MULTIPOLE EXPANSION OF POTENTIAL, FIELD AND FIELD GRADIENT

1. Conventions and tensor algebra

SI units; static charges in vacuum. The charge density ρ(𝐫), which may include point charges, vanishes for r > a, and Q_abs = ∫|ρ| d³r is finite. The field point 𝐑 is measured from the same origin and has R > a. Bold letters are vectors, plain letters their lengths, and 𝐮 = 𝐑/R. Greek indices run over x, y, z and are summed when repeated. Field and field gradient are

E_α = −∇_α φ,   E_αβ = ∇_α E_β = −∇_α∇_β φ.

𝐫ⁿ is the rank-n tensor r_α r_β … r_ν, and ∇ⁿ is the corresponding tensor of derivatives. A[n]B is the contraction over n index pairs; any further indices stay free. The double factorial is (2n−1)!! = 1·3·…·(2n−1), with (−1)!! = 1.

Traceless part. Call a symmetric rank-n tensor a δ-term if it is the symmetrised product of δ_αβ with a symmetric tensor C of rank n−2. Its contraction with a symmetric tensor B is C[n−2](tr B), where tr contracts one index pair of B. This vanishes for every C if and only if tr B = 0. So the traceless symmetric tensors are the orthogonal complement of the δ-terms, and each symmetric A splits uniquely into a traceless part D(A) and a δ-term. For ranks 0 and 1, D(A) = A. For traceless symmetric B,

B[n]A = B[n]D(A).   (1)

A symmetric tensor has (n+1)(n+2)/2 independent components and a δ-term has n(n−1)/2. That leaves 2n+1 for the traceless part.

Buckingham moments. Define

ξ⁽ⁿ⁾ = ((2n−1)!!/n!) ∫ρ D(𝐫ⁿ) d³r.   (2)

Ranks 0 to 3 are charge, dipole, quadrupole and octopole:

q = ∫ρ d³r,
μ_α = ∫ρ r_α d³r,
Θ_αβ = ½ ∫ρ (3r_α r_β − r²δ_αβ) d³r,
Ω_αβγ = ½ ∫ρ (5r_α r_β r_γ − r²(r_α δ_βγ + r_β δ_αγ + r_γ δ_αβ)) d³r.

Interaction tensors. With derivatives taken at the field point, define

T⁽ⁿ⁾ = (1/4πε₀) ∇ⁿ(1/R).   (3)

T⁽ⁿ⁾ is symmetric because derivatives commute. It is traceless because ∇²(1/R) = 0 for R > 0.

Claim: ∇ⁿ(1/R) = (−1)ⁿ(2n−1)!! 𝐑ⁿ/R²ⁿ⁺¹ + terms containing a Kronecker δ. This holds for n = 0. Apply one more derivative ∇_α. Acting on 1/R²ⁿ⁺¹ it gives −(2n+1)R_α/R²ⁿ⁺³, which produces the leading term of rank n+1. Acting on a factor R_β it gives δ_αβ. Terms that already contain a δ keep it. The claim follows by induction.

The remainder is a difference of symmetric tensors, so it equals its own symmetrisation and is a δ-term. Apply D, which removes the remainder and leaves T⁽ⁿ⁾ unchanged:

4πε₀ T⁽ⁿ⁾ = (−1)ⁿ(2n−1)!! D(𝐑ⁿ)/R²ⁿ⁺¹.   (4)

By (1) and (4), every traceless symmetric A satisfies

((−1)ⁿ/(2n−1)!!) A[n]T⁽ⁿ⁾ = A[n]𝐑ⁿ/(4πε₀R²ⁿ⁺¹).   (5)

Termwise differentiation. Both routes use the convergence theorem for harmonic functions: a series of harmonic functions that converges uniformly on the compact subsets of an open region may be differentiated there term by term, any number of times.

2. The result

For R > a, with sums over n = 0, 1, 2, …,

φ(𝐑) = Σ ((−1)ⁿ/(2n−1)!!) ξ⁽ⁿ⁾[n]T⁽ⁿ⁾.   (6)

By (5) this is the same statement as

4πε₀ φ = Σ ξ⁽ⁿ⁾[n]𝐑ⁿ/R²ⁿ⁺¹
= q/R + μ_α R_α/R³ + Θ_αβ R_α R_β/R⁵ + Ω_αβγ R_α R_β R_γ/R⁷ + …   (7)

The field and its gradient are

E_α = −Σ ((−1)ⁿ/(2n−1)!!) (ξ⁽ⁿ⁾[n]T⁽ⁿ⁺¹⁾)_α,   (8)

E_αβ = −Σ ((−1)ⁿ/(2n−1)!!) (ξ⁽ⁿ⁾[n]T⁽ⁿ⁺²⁾)_αβ.   (9)

Along a fixed direction the rank-n term falls as 1/Rⁿ⁺¹ in the potential, 1/Rⁿ⁺² in the field and 1/Rⁿ⁺³ in the field gradient.

3. Route 1: Taylor expansion of the Coulomb integral

Step 1. Coulomb's law and superposition give

φ(𝐑) = (1/4πε₀) ∫ρ(𝐫)/|𝐑 − 𝐫| d³r.   (10)

Step 2. Expand the kernel. Put g(t) = 1/|𝐑 − t𝐫|. On this function d/dt acts as −𝐫·∇, with ∇ taken with respect to 𝐑. The nth derivative at t = 0 is therefore (−1)ⁿ 𝐫ⁿ[n]∇ⁿ(1/R). The Taylor series about t = 0, evaluated at t = 1, is

1/|𝐑 − 𝐫| = Σ ((−1)ⁿ/n!) 𝐫ⁿ[n]∇ⁿ(1/R).   (11)

Step 3. Prove convergence. Let s = r/R ≤ a/R < 1, and let χ be the angle between 𝐫 and 𝐑. Then

R g(t) = (1 − 2ts cos χ + t²s²)^(−1/2)
= (1 − ts e^(iχ))^(−1/2) (1 − ts e^(−iχ))^(−1/2).

The binomial series (1 − w)^(−1/2) = Σ c_j wʲ has positive coefficients c_j = (2j)!/(4ʲ (j!)²) and converges absolutely for |w| < 1. So the product of the two series converges to R g(t) for |t|s < 1, which includes t = 1. Collect powers of s:

1/|𝐑 − 𝐫| = Σ rⁿ P_n(cos χ)/Rⁿ⁺¹,   (12)

P_n(cos χ) = Σ_j c_j c_(n−j) cos((n−2j)χ),   j = 0, …, n.

The P_n are the Legendre polynomials, since R g is their generating function. A power series in t is unique, so (11) and (12) agree term by term.

Positive c_j give |P_n(cos χ)| ≤ P_n(1). At χ = 0, R g = 1/(1 − ts), so P_n(1) = 1. The nth term of (11) is thus bounded by aⁿ/Rⁿ⁺¹. By the Weierstrass M-test the series converges uniformly for r ≤ a and R ≥ b, for any b > a.

Step 4. Integrate. Uniform convergence and finite Q_abs allow (11) to be inserted in (10) and integrated term by term:

φ = Σ ((−1)ⁿ/n!) M⁽ⁿ⁾[n]T⁽ⁿ⁾,   M⁽ⁿ⁾ = ∫ρ 𝐫ⁿ d³r.   (13)

Step 5. Remove the traces. T⁽ⁿ⁾ is traceless, so by (1) M⁽ⁿ⁾ may be replaced by D(M⁽ⁿ⁾). D is linear and passes under the integral. By (2),

D(M⁽ⁿ⁾) = (n!/(2n−1)!!) ξ⁽ⁿ⁾.

The factor n! cancels in (13), which becomes (6). Equation (5) then gives (7). With the rank of T shown by its indices,

φ = qT − μ_α T_α + (1/3)Θ_αβ T_αβ − (1/15)Ω_αβγ T_αβγ + …

Step 6. Differentiate. Each term is a combination of derivatives of 1/R and is harmonic. The series converges uniformly for R ≥ b, so it may be differentiated term by term. The moments do not depend on 𝐑, and by (3) each derivative raises the rank of T by one. Applying −∇_α gives (8); applying −∇_α∇_β gives (9). Written out,

E_α = −qT_α + μ_β T_αβ − (1/3)Θ_βγ T_αβγ + …,
E_αβ = −qT_αβ + μ_γ T_αβγ − (1/3)Θ_γν T_αβγν + …

By (4), T⁽ᵐ⁾ is homogeneous of degree −(m+1) in 𝐑. Taking m = n, n+1, n+2 gives the three powers of R stated in section 2.

Two by-products. Integrate (12) against ρ and compare with (7), power by power in 1/R:

ξ⁽ⁿ⁾[n]𝐮ⁿ = ∫ρ rⁿ P_n(cos χ) d³r.   (14)

The right side is at most Q_abs aⁿ in magnitude. Let φ_N be the sum of the ranks 0 to N. Summing the geometric series of the omitted bounds gives

|φ − φ_N| ≤ Q_abs (a/R)ᴺ⁺¹/(4πε₀(R − a)).   (15)

4. Route 2: exterior boundary-value problem and Green's identity

Start from Poisson's equation ∇²φ = −ρ/ε₀, with φ → 0 uniformly in direction as R → ∞.

Step 1. Find the form of the exterior solution. For R > a, φ is harmonic. Expand it on each sphere in the spherical harmonics, which are complete. By Laplace's equation the coefficient f(R) of a harmonic of degree n obeys

d/dR (R² df/dR) = n(n+1) f.

The solutions are Rⁿ and 1/Rⁿ⁺¹. The condition at infinity removes the first.

A spherical harmonic of degree n is a homogeneous harmonic polynomial of degree n, restricted to the unit sphere. Any homogeneous polynomial is A[n]𝐑ⁿ with a unique symmetric A, and

∇²(A[n]𝐑ⁿ) = n(n−1)(tr A)[n−2]𝐑ⁿ⁻².

So the polynomial is harmonic if and only if A is traceless. Hence

4πε₀ φ = Σ A⁽ⁿ⁾[n]𝐮ⁿ/Rⁿ⁺¹,   (16)

with traceless symmetric tensors A⁽ⁿ⁾ still to be found.

On any sphere of radius greater than a, φ is smooth, so its spherical-harmonic series converges uniformly there. By the maximum principle it then converges uniformly outside that sphere as well. So (16) may be differentiated term by term.

Step 2. Compute the angular averages. Let ⟨…⟩ be the average over the directions of 𝐮. Products of an odd number of components average to zero, by 𝐮 → −𝐮. For an even number, take any vector 𝐩 as polar axis, with w the cosine of the polar angle, running from −1 to 1:

⟨(𝐩·𝐮)²ˡ⟩ = p²ˡ · ½∫w²ˡ dw = (𝐩·𝐩)ˡ/(2l+1).

Differentiate 2l times with respect to components of 𝐩. The left side gives (2l)! ⟨𝐮²ˡ⟩. The right side gives 2ˡ l! Δ/(2l+1), where Δ is the sum of products of l Kronecker deltas over all pairings of the 2l indices, each pairing counted once. Since (2l)! = 2ˡ l! (2l−1)!!,

⟨𝐮²ˡ⟩ = Δ/(2l+1)!!.

Contract this with traceless symmetric tensors A of rank n and B of rank m, where n + m = 2l. A pairing that joins two indices of the same tensor gives a trace and vanishes. In a surviving pairing each index of A is joined to an index of B. That requires n = m, and there are then n! such pairings, all equal:

⟨(A[n]𝐮ⁿ)(B[m]𝐮ᵐ)⟩ = δ_nm (n!/(2n+1)!!) A[n]B.   (17)

Step 3. Connect the exterior to the charges. Take the harmonic test polynomial h(𝐫) = B[m]𝐫ᵐ, with B traceless, symmetric and otherwise arbitrary. Green's second identity on a ball of radius b > a reads

∫(h∇²φ − φ∇²h) d³r = ∮(h ∂φ/∂r − φ ∂h/∂r) dS.   (18)

For point charges it is read in the sense of distributions; φ is smooth near the surface.

On the left, ∇²h = 0 and Poisson's equation leave −(1/ε₀)∫ρh d³r.

On the right, h varies as rᵐ and the nth term of (16) as 1/rⁿ⁺¹. That term contributes the integrand

−(n+m+1) bᵐ⁻ⁿ⁻² (A⁽ⁿ⁾[n]𝐮ⁿ)(B[m]𝐮ᵐ)/(4πε₀).

The surface integral is 4πb² times the angular average. By (17) the terms with n ≠ m vanish. For n = m the radius b cancels, and the right side of (18) is

−(1/ε₀)(2m+1)(m!/(2m+1)!!) A⁽ᵐ⁾[m]B.

Equate the two sides and use (2m+1)!! = (2m+1)(2m−1)!!:

B[m] ∫ρ 𝐫ᵐ d³r = (m!/(2m−1)!!) B[m]A⁽ᵐ⁾.   (19)

Step 4. Identify the coefficients. By (1), 𝐫ᵐ in (19) may be replaced by D(𝐫ᵐ). With (2), equation (19) becomes

B[m](A⁽ᵐ⁾ − ξ⁽ᵐ⁾) = 0.

The bracket is itself traceless and symmetric, so choose B equal to it. The sum of the squares of its components vanishes, and A⁽ᵐ⁾ = ξ⁽ᵐ⁾. Thus (16) is (7), and (5) turns it into (6).

Step 5. Differentiate the polynomial form. For rank n define

S = ξ⁽ⁿ⁾[n]𝐮ⁿ,   V_α = (ξ⁽ⁿ⁾[n−1]𝐮ⁿ⁻¹)_α,   W_αβ = (ξ⁽ⁿ⁾[n−2]𝐮ⁿ⁻²)_αβ,

with V = 0 for n = 0 and W = 0 for n < 2. The polynomial H = ξ⁽ⁿ⁾[n]𝐑ⁿ = RⁿS has the derivatives

∇_α H = nRⁿ⁻¹V_α,   ∇_α∇_β H = n(n−1)Rⁿ⁻²W_αβ.

Apply the product rule to H/R²ⁿ⁺¹, once and then twice. The rank-n terms are

4πε₀ E_α = ((2n+1)S u_α − nV_α)/Rⁿ⁺²,   (20)

4πε₀ E_αβ = −(n(n−1)W_αβ − (2n+1)(nV_α u_β + nV_β u_α + Sδ_αβ) + (2n+1)(2n+3)S u_α u_β)/Rⁿ⁺³.   (21)

S, V and W depend on direction alone, so the powers of R are explicit. Differentiating both sides of (5) shows that (20) and (21) are the terms of (8) and (9).

The tensor (21) is symmetric. Since W_αα = 0 and V_α u_α = S, the trace of its numerator is proportional to −(2n+1)(2n+3)S + (2n+1)(2n+3)S = 0. Each rank thus has a field free of curl and divergence.

5. What each route assumes

Both routes. The charges are static and given, the medium is vacuum, and Q_abs is finite. A sphere about the chosen origin contains all the charge, and the field point lies outside it. Both use the tensor algebra and the convergence theorem of section 1. Neither uses a step of the other.

Route 1. The physical premise is the Coulomb integral (10), which already fixes φ = 0 at infinity. The tools are Taylor's theorem, the binomial series and the M-test. The condition R > a enters as the condition of convergence. The traces of M⁽ⁿ⁾ drop out at the end, because the kernel is harmonic. No completeness theorem is needed. The route also yields the error bound (15).

Route 2. The physical premises are Poisson's equation and the decay of φ at infinity. The tools are the completeness and uniform convergence of spherical-harmonic series of smooth functions, the maximum principle and Green's identity. The condition R > a enters as the region where Laplace's equation holds on whole spheres. The coefficients are traceless from the start. The Coulomb integral is not used.

Route 2 also yields an inversion. Multiply (16) at R = b by B[n]𝐮ⁿ, average with (17), and argue as in its step 4:

ξ⁽ⁿ⁾ = 4πε₀ bⁿ⁺¹ ((2n+1)!!/n!) ⟨φ(b𝐮) D(𝐮ⁿ)⟩.   (22)

So two confined distributions have the same exterior potential if and only if all their Buckingham moments agree.

Confinement cannot be dropped. Take a point charge Z at the origin inside the cloud ρ = −Zκ³e^(−κr)/(8π), with κ > 0. The total charge is zero. All higher moments vanish by spherical symmetry, that is, by (17) with m = 0. The series (6) is therefore zero. But Poisson's equation is solved by

4πε₀ φ = Z e^(−κR)(1/R + κ/2),

which is nonzero at every finite R.

6. Example: above the centre of a planar molecule

Take a point-charge model of a process-gas molecule of the BF₃ type, with assumed geometry and charges. A charge +3Q sits at the origin. Three charges −Q lie in the plane z = 0, at distance d and azimuths 0, 2π/3 and 4π/3. The assumed values are Q = 0.3 e, with e the elementary charge, and d = 1.3 Å. All results below are the model's. Here a = d and Q_abs = 6Q.

Moments. The total charge is zero. The three outer position vectors sum to zero, so μ = 0. Sums over the outer sites give

Σx² = Σy² = 3d²/2,   Σxy = 0,   Σx³ = −Σxy² = 3d³/4.

From (2),

Θ_zz = 3Qd²/2 = 0.760 e Å²,   Θ_xx = Θ_yy = −Θ_zz/2,
Ω_xxx = −Ω_xyy = −15Qd³/8 = −1.24 e Å³.

Θ is diagonal. Octopole components with a z index or an odd number of y indices vanish.

On the axis. For 𝐑 = (0, 0, z) with z > d, write ξ_n for the component of ξ⁽ⁿ⁾ with all indices z. Then S = V_z = W_zz = ξ_n, and (7), (20) and (21) reduce to

4πε₀ φ = Σ ξ_n/zⁿ⁺¹,
4πε₀ E_z = Σ (n+1) ξ_n/zⁿ⁺²,
4πε₀ E_zz = −Σ (n+1)(n+2) ξ_n/zⁿ⁺³.   (23)

Threefold symmetry and the zero trace give E_x = E_y = 0 and E_xx = E_yy = −E_zz/2.

The outer charges have χ = π/2, so (14) gives ξ_n = −3Qdⁿ P_n(0) for n ≥ 1. At this angle the generating function is (1 + s²)^(−1/2). Hence odd ranks vanish and P_2j(0) = (−1)ʲc_j:

ξ₂ = 3Qd²/2,   ξ₄ = −9Qd⁴/8,   ξ₆ = 15Qd⁶/16.

Direct summation of Coulomb's law, followed by differentiation, gives the closed forms

4πε₀ φ = 3Q(1/z − 1/(z² + d²)^(1/2)),
4πε₀ E_z = 3Q(1/z² − z/(z² + d²)^(3/2)),
4πε₀ E_zz = 3Q(−2/z³ + (2z² − d²)/(z² + d²)^(5/2)).   (24)

At z = 6 Å the partial sums of (23) and the closed forms are:

Ranks kept | φ (V) | E_z (V/nm) | E_zz (V/nm²)
n ≤ 2 | 0.050699 | 0.25349 | −1.6900
n ≤ 4 | 0.048914 | 0.23862 | −1.5412
n ≤ 6 | 0.048984 | 0.23943 | −1.5521
closed form (24) | 0.048981 | 0.23939 | −1.5514

The quadrupole term alone overestimates the magnitudes by 3.5 %, 5.9 % and 8.9 %. The error grows with each derivative because of the factors n+1 and n+2 in (23). The ratio of the rank-4 term to the rank-2 term is −(3/4)(d/z)² for φ, −(5/4)(d/z)² for E_z and −(15/8)(d/z)² for E_zz.

With ranks up to 6 kept, the error of the potential is 2.8 × 10⁻⁶ V. This lies within the bound (15), which is 1.2 × 10⁻⁴ V.

In the plane. At 𝐑 = (R, 0, 0) the octopole contributes:

4πε₀ φ = Θ_xx/R³ + Ω_xxx/R⁴ + …

The ratio of the second term to the first is 5d/(2R). At R = 6 Å the two terms are −0.0253 V and −0.0137 V. The direct sum,

4πε₀ φ = Q(3/R − 1/(R − d) − 2/(R² + Rd + d²)^(1/2)),

gives φ = −0.0402 V.

Inside the sphere. On the axis, successive nonzero terms of the potential, of ranks 2j and 2j+2, have the ratio of magnitudes

(c_(j+1)/c_j)(d/z)² = ((2j+1)/(2j+2))(d/z)²,

which tends to (d/z)². For 0 < z < d the series therefore diverges, although the field point carries no charge and (24) is finite there. The premise R > a cannot be weakened to ρ(𝐑) = 0.

Each added even rank lowers the error of the axial potential outside the sphere, but raises it well inside, where the order of the curves is reversed. The curves show the relative error |φ_N/φ − 1| of the partial sums of (23) against the closed form (24), for N = 2, 4 and 6 and d = 1.3 Å. Far from the molecule the first omitted term dominates, and the relative error falls as (d/z)ᴺ.

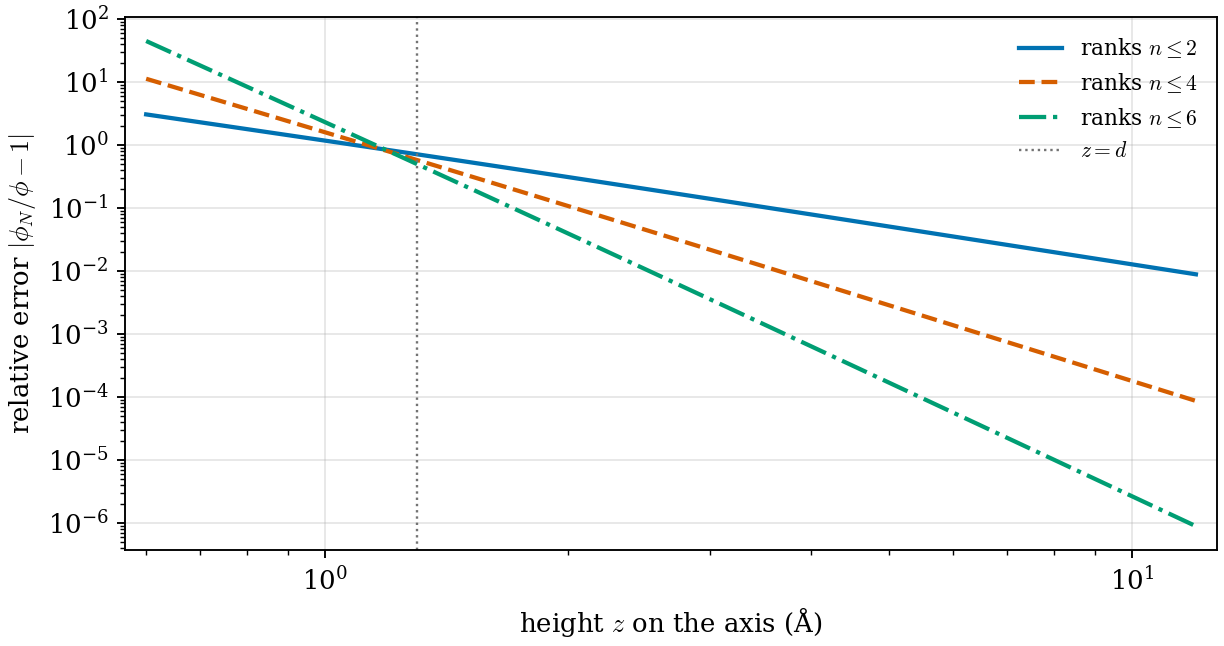

